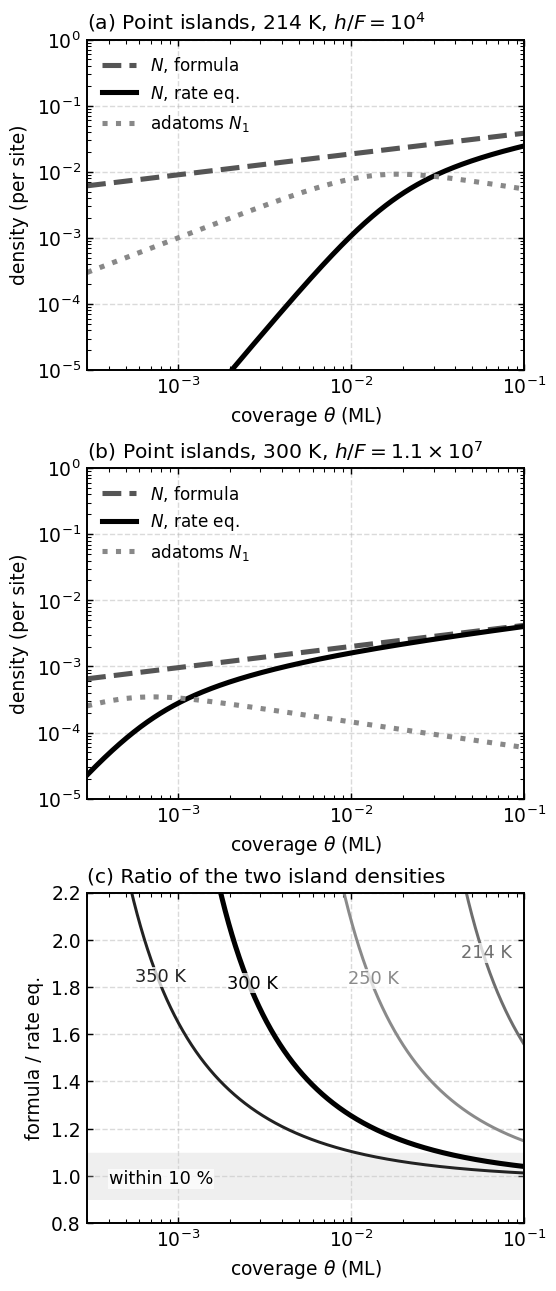

**1. At 300 K, how much must be deposited before the formula is within 10 %?**

About 0.03 ML: follow the thick curve in (c) down to the shaded band. The formula is

$$N=\left(\frac{3\theta G F}{h}\right)^{1/3},\qquad G=\frac1\pi\ln\frac{8G}{N},$$

with $N$ islands per site, coverage $\theta$, hop rate $h$ and flux $F$ (0.01 ML/s here). $G$ counts an adatom's visits per distinct site. The yardstick is a mean-field rate-equation model on a square lattice, in which islands occupy single sites and pairs of atoms are stable and immobile.

**2. Why is the formula too high early on?**

It assumes that islands capture nearly every arriving atom. At the left of (a), the dotted line instead rises in proportion to coverage: almost everything that has landed is still a free adatom. Few pairs have met, so few islands exist.

**3. Is it enough that islands outnumber adatoms?**

No. Find where the solid and dotted lines cross in (a) and (b), then look straight up to the dashed line. Both times it is about three times higher. At 300 K, the 10 % mark comes at roughly thirty times the crossing coverage, where islands also outnumber adatoms about thirtyfold.

**4. Could longer deposition rescue the formula at 214 K?**

Not within the model's reach. The crossing in (a) is near 0.03 ML, and thirty times that is 0.9 ML, almost a full layer. Treating islands as points fails well before then.

Borrowing the factor of thirty from 300 K can be tested. The right edge of (a) lies about 3.4 times beyond its crossing. Go equally far beyond the crossing in (b), and compare the two ratios in (c): they nearly agree.

**5. What $h/F$ makes the formula good to 10 % by 0.1 ML?**

About $10^6$ or more. Early on, the adatom density is about $\theta$, and pair meetings give $N\propto(h/F)\theta^3$, apart from a slowly varying logarithm. Islands catch up with adatoms when this reaches $\theta$, so the coverage needed scales as $(h/F)^{-1/2}$. Moving the 300 K threshold from 0.03 to 0.1 ML therefore allows $h/F$ to fall by $(0.1/0.03)^2\approx11$, from $1.1\times10^7$ to $10^6$.

The 350 K curve offers a check. Its $h/F$ is 12 times that at 300 K, so it should enter the band at a coverage about 3.5 times lower, which it does to within the reading accuracy.

This range applies to point islands. Real islands spread and capture more adatoms. At 300 K and 0.05 ML, rate equations with growing compact islands give $N=0.0021$, against 0.0034 from the formula: about 1.6 times too high, even though (c) shows agreement within 10 % there.